# How do Si 2p and Hf 4f core levels give the valence band offset of a Si/HfO₂ stack?

**Question.** I have photoemission readings from three samples: bulk Si, bulk HfO₂ and a stack with HfO₂ on Si. I want to know how far the HfO₂ valence edge lies below the Si valence edge. The recipe combines core-to-valence separations from the bulk samples with the distance between Si 2p and Hf 4f in the stack. What justifies mixing three samples whose energy zeros may differ, and which signs are right when binding energies are positive?

## Answer

With binding energies counted positive downward, the depth of the oxide valence edge below the semiconductor valence edge is

$$
\boxed{\Delta E_v=(E_{\rm core}-E_v)_{\rm s}-(E_{\rm core}-E_v)_{\rm ox}-(E_{\rm core,s}-E_{\rm core,ox})_{\rm stack}}
$$

Each bracket is a difference taken within one sample, so the energy zero of that sample drops out. The bulk brackets carry over to the stack because an electrostatic potential moves the core level and the valence edge of a layer by the same amount. The derivation follows.

### 1. Conventions and premises

A photoelectron of kinetic energy $E_{\rm kin}$, released by a photon of energy $h\nu$ and recorded by a spectrometer of work function $\phi_{\rm sp}$, is assigned the binding energy

$$
E=h\nu-E_{\rm kin}-\phi_{\rm sp}.
$$

A larger $E$ means a deeper level. The valence edge $E_v$ is the smallest binding energy in the valence band. The index s stands for the semiconductor (Si, core line 2p) and ox for the oxide (HfO₂, core line 4f). I write

- $C_m$ and $V_m$ for the core and valence-edge binding energies in the bulk sample of material $m$,
- $C_m'$ and $V_m'$ for the same two quantities in the stack.

The wanted depth is

$$
\Delta E_v=V_{\rm ox}'-V_{\rm s}' .
$$

It is positive when the oxide edge lies deeper. The premises are:

1. Both core lines of the stack are read on one energy scale, and so are the core line and the valence edge of each bulk sample. The three scales may have different zeros.
2. The layer of material $m$ in the stack has the composition, strain and electronic relaxation around a hole that the bulk sample has. Its electrons differ from those of the bulk sample by a uniform added potential energy $U_m$.
3. The Si 2p line used in the stack comes from Si atoms of the semiconductor layer, and the Hf 4f line from Hf atoms of the oxide layer.

Premise 2 makes the levels flat inside each layer. Section 5 relaxes this condition.

### 2. A potential moves core level and valence edge together

This step can be made with total energies, so it includes the interaction between electrons and their relaxation around the hole.

Let a layer hold $N$ electrons with ground-state energy $\mathcal E_N$. Removing one electron leaves it in a hole state $i$ of energy $\mathcal E_{N-1}^{(i)}$. If the removed electron is placed at the reference level $\mu$, the cost is

$$
E^{(i)}=\mathcal E_{N-1}^{(i)}-\mathcal E_N+\mu .
$$

For the core line, $i$ is the state with a core hole. For the valence edge, $i$ is the state with a hole at the top of the valence band.

Now add the same potential energy $U$ to every electron in the layer. The added term in the Hamiltonian is $U$ times the electron number. It therefore changes no eigenstate of fixed electron number, and it shifts the energies by

$$
\mathcal E_N\to\mathcal E_N+NU,\qquad
\mathcal E_{N-1}^{(i)}\to\mathcal E_{N-1}^{(i)}+(N-1)U .
$$

The potential also acts on the nuclei, but that contribution is the same before and after the electron is removed, and it cancels. With $\mu$ held fixed,

$$
E^{(i)}\to E^{(i)}+(N-1)U-NU=E^{(i)}-U .
$$

The shift does not depend on $i$. Raising the electrons' potential energy lowers both binding energies by $U$.

The zero of the scale may change as well, from $\mu_m$ for the bulk sample to $\mu'$ for the stack. Both changes combine into one rigid displacement

$$
R_m=U_m+\mu_m-\mu',
$$

so that

$$
C_m'=C_m-R_m,\qquad V_m'=V_m-R_m .
$$

Subtracting the second relation from the first gives

$$
C_m'-V_m'=C_m-V_m. \tag{1}
$$

The core-to-valence separation measured on the bulk sample is thus the separation in the stack.

### 3. The offset

Equation (1), solved for the valence edge in the stack, reads

$$
V_m'=C_m'-(C_m-V_m).
$$

Write this for the oxide and for the semiconductor, then subtract:

$$
\begin{aligned}
\Delta E_v&=V_{\rm ox}'-V_{\rm s}'\\
&=\big[C_{\rm ox}'-(C_{\rm ox}-V_{\rm ox})\big]-\big[C_{\rm s}'-(C_{\rm s}-V_{\rm s})\big]\\
&=(C_{\rm s}-V_{\rm s})-(C_{\rm ox}-V_{\rm ox})-(C_{\rm s}'-C_{\rm ox}').
\end{aligned} \tag{2}
$$

This is the boxed formula. The stack term has a minus sign when it is written as semiconductor core minus oxide core.

The same result follows by finding the relative displacement of the two materials first. From $C_m'=C_m-R_m$,

$$
R_{\rm ox}-R_{\rm s}=(C_{\rm s}'-C_{\rm ox}')-(C_{\rm s}-C_{\rm ox}), \tag{3}
$$

and from $V_m'=V_m-R_m$,

$$
\Delta E_v=(V_{\rm ox}-V_{\rm s})-(R_{\rm ox}-R_{\rm s}). \tag{4}
$$

Inserting (3) into (4) returns (2). This route shows what the stack measurement supplies: the relative displacement of the two sets of levels. A potential step from an interface dipole, or from a thin layer between Si and HfO₂, is contained in $U_{\rm ox}-U_{\rm s}$. It enters $\Delta E_v$ through the measured core lines and needs no separate term.

If you prefer electron energies $\varepsilon=-E$, which increase upward, the same depth is

$$
\varepsilon_{v,\rm s}'-\varepsilon_{v,\rm ox}'=(\varepsilon_v-\varepsilon_{\rm core})_{\rm s}-(\varepsilon_v-\varepsilon_{\rm core})_{\rm ox}+(\varepsilon_{\rm core,s}-\varepsilon_{\rm core,ox})_{\rm stack}.
$$

The last sign changes because the stack bracket keeps its order while its energies change sign. In the bulk brackets the order has been reversed too.

### 4. Which errors cancel, and which do not

**Rigid shifts.** Add $a$ to all binding energies of bulk Si, $b$ to all those of bulk HfO₂ and $q$ to all those of the stack. The brackets in (2) become

$$
(C_{\rm s}+a)-(V_{\rm s}+a),\quad (C_{\rm ox}+b)-(V_{\rm ox}+b),\quad (C_{\rm s}'+q)-(C_{\rm ox}'+q),
$$

and each keeps its value. The three shifts need not be equal. This answers the question about different energy zeros.

**Unequal shifts within the stack.** If charging displaces the Si line by $q_{\rm s}$ and the Hf line by $q_{\rm ox}$, equation (2) returns

$$
\Delta E_v^{\rm read}=\Delta E_v+q_{\rm ox}-q_{\rm s}. \tag{5}
$$

The difference between the shifts goes into the offset in full.

**Choice of point on a spin-orbit doublet.** Let the component with $j=l-\tfrac12$ have a binding energy larger by $\delta$ than the component with $j=l+\tfrac12$, and let the intensities follow the degeneracies $2l$ and $2l+2$. The centroid then lies above the $j=l+\tfrac12$ line, on the binding-energy scale, by

$$
\frac{2l\,\delta}{2l+(2l+2)}=\frac{l}{2l+1}\,\delta .
$$

This is $\delta/3$ for 2p and $3\delta/7$ for 4f, each with its own $\delta$. If the centroid is used in both the bulk sample and the stack, the same constant is added to $C_m$ and $C_m'$, and it cancels in (2). If the Hf 4f centroid is used for bulk HfO₂ but the $4f_{7/2}$ line for the stack, the oxide bracket is too large by $3\delta/7$, and $\Delta E_v$ comes out too small by that amount.

### 5. When the levels are not flat

Suppose now that the potential varies slowly enough for each thin sublayer to shift rigidly by its local potential energy. The offset then refers to the interface plane, with the levels of each layer extrapolated to it.

Let $z$ run from the interface ($z=0$) to the outer oxide surface ($z=d$), and let the electrons' potential energy in the oxide rise as $gz$. By section 2, the local Hf 4f binding energy is $C_{\rm ox}'(0)-gz$. For uniformly distributed Hf atoms and exponential attenuation with escape depth $\lambda$ along the surface normal, a sublayer at $z$ contributes with weight $e^{-(d-z)/\lambda}$. The centroid of the line is therefore displaced by $-g\langle z\rangle$, where the common factor $e^{-d/\lambda}$ cancels in

$$
\langle z\rangle=\frac{\int_0^d z\,e^{z/\lambda}\,dz}{\int_0^d e^{z/\lambda}\,dz}
=\frac{\lambda d\,e^{d/\lambda}-\lambda^2\left(e^{d/\lambda}-1\right)}{\lambda\left(e^{d/\lambda}-1\right)}
=\frac{d}{1-e^{-d/\lambda}}-\lambda . \tag{6}
$$

For $d/\lambda\to0$ this tends to $d/2$, since all sublayers then count equally.

In the semiconductor, let the potential energy change as $ky$ with depth $y$ below the interface, throughout the depth that contributes to the line. The weight is $e^{-y/\lambda_{\rm s}}$, because attenuation in the oxide above is a common factor. The mean depth is

$$
\langle y\rangle=\frac{\int_0^\infty y\,e^{-y/\lambda_{\rm s}}\,dy}{\int_0^\infty e^{-y/\lambda_{\rm s}}\,dy}=\lambda_{\rm s}.
$$

Thus $q_{\rm ox}=-g\langle z\rangle$ and $q_{\rm s}=-k\lambda_{\rm s}$. Solving (5) for the offset at the interface gives

$$
\Delta E_v(0)=\Delta E_v^{\rm read}+g\langle z\rangle-k\lambda_{\rm s}. \tag{7}
$$

Here $\Delta E_v^{\rm read}$ is equation (2) evaluated with the measured stack centroids and with bulk separations from samples with flat levels. For $g=k=0$, equation (7) reduces to the boxed formula.

### 6. Numerical illustration: Si 2p and Hf 4f

Take a model Si/HfO₂ stack with the following assumed readings. Core positions are doublet centroids in all three samples.

| Sample | Quantity | Binding energy (eV) |
|---|---|---:|
| Bulk Si | Si 2p, $C_{\rm s}$ | 99.4 |
| Bulk Si | valence edge, $V_{\rm s}$ | 0.5 |
| Bulk HfO₂ | Hf 4f, $C_{\rm ox}$ | 17.8 |
| Bulk HfO₂ | valence edge, $V_{\rm ox}$ | 3.6 |
| Stack | Si 2p, $C_{\rm s}'$ | 99.6 |
| Stack | Hf 4f, $C_{\rm ox}'$ | 17.6 |

The three differences are

- Si core to valence edge: 98.90 eV,
- HfO₂ core to valence edge: 14.20 eV,
- Si 2p to Hf 4f in the stack: 82.00 eV.

Equation (2) gives, in eV,

$$
\Delta E_v=98.90-14.20-82.00=2.70.
$$

With flat levels, the oxide valence edge of this model lies 2.70 eV below the silicon valence edge. The second route agrees: equation (3) gives $R_{\rm ox}-R_{\rm s}=$ 0.40 eV, the bulk valence-edge readings differ by 3.10 eV, and equation (4) subtracts the former from the latter.

Now let the same stack readings come from an oxide with an internal field, while the silicon levels stay flat ($k=0$). Assume $g=$ 0.1 eV/nm, $d=$ 3 nm and $\lambda=$ 2 nm. Equation (6) gives $\langle z\rangle=$ 1.86 nm, so the correction is 0.19 eV. Equation (7) then places the oxide valence edge at the interface 2.89 eV below that of silicon.

The field correction in equation (7) is plotted here against the oxide thickness $d$, with the same bulk and stack readings, $g=$ 0.1 eV/nm, $\lambda=$ 2 nm and $k=0$ held fixed. The offset inferred at the interface moves away from the flat-level value as the oxide gets thicker. Weighting all sublayers equally, $\langle z\rangle=d/2$, is adequate for thin oxides but gives too small an offset for thick ones, where the Hf 4f signal comes mostly from near the outer surface.

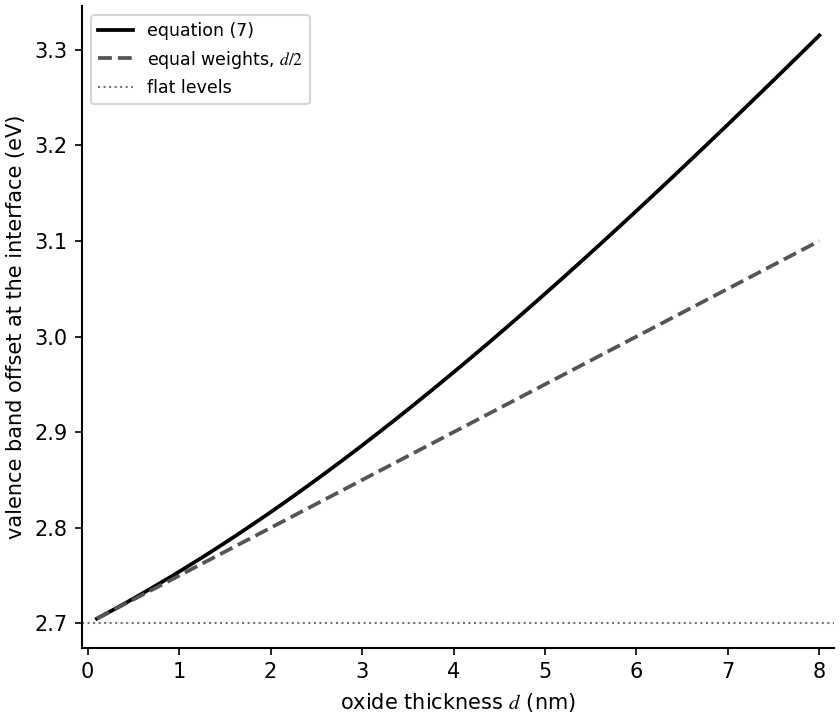

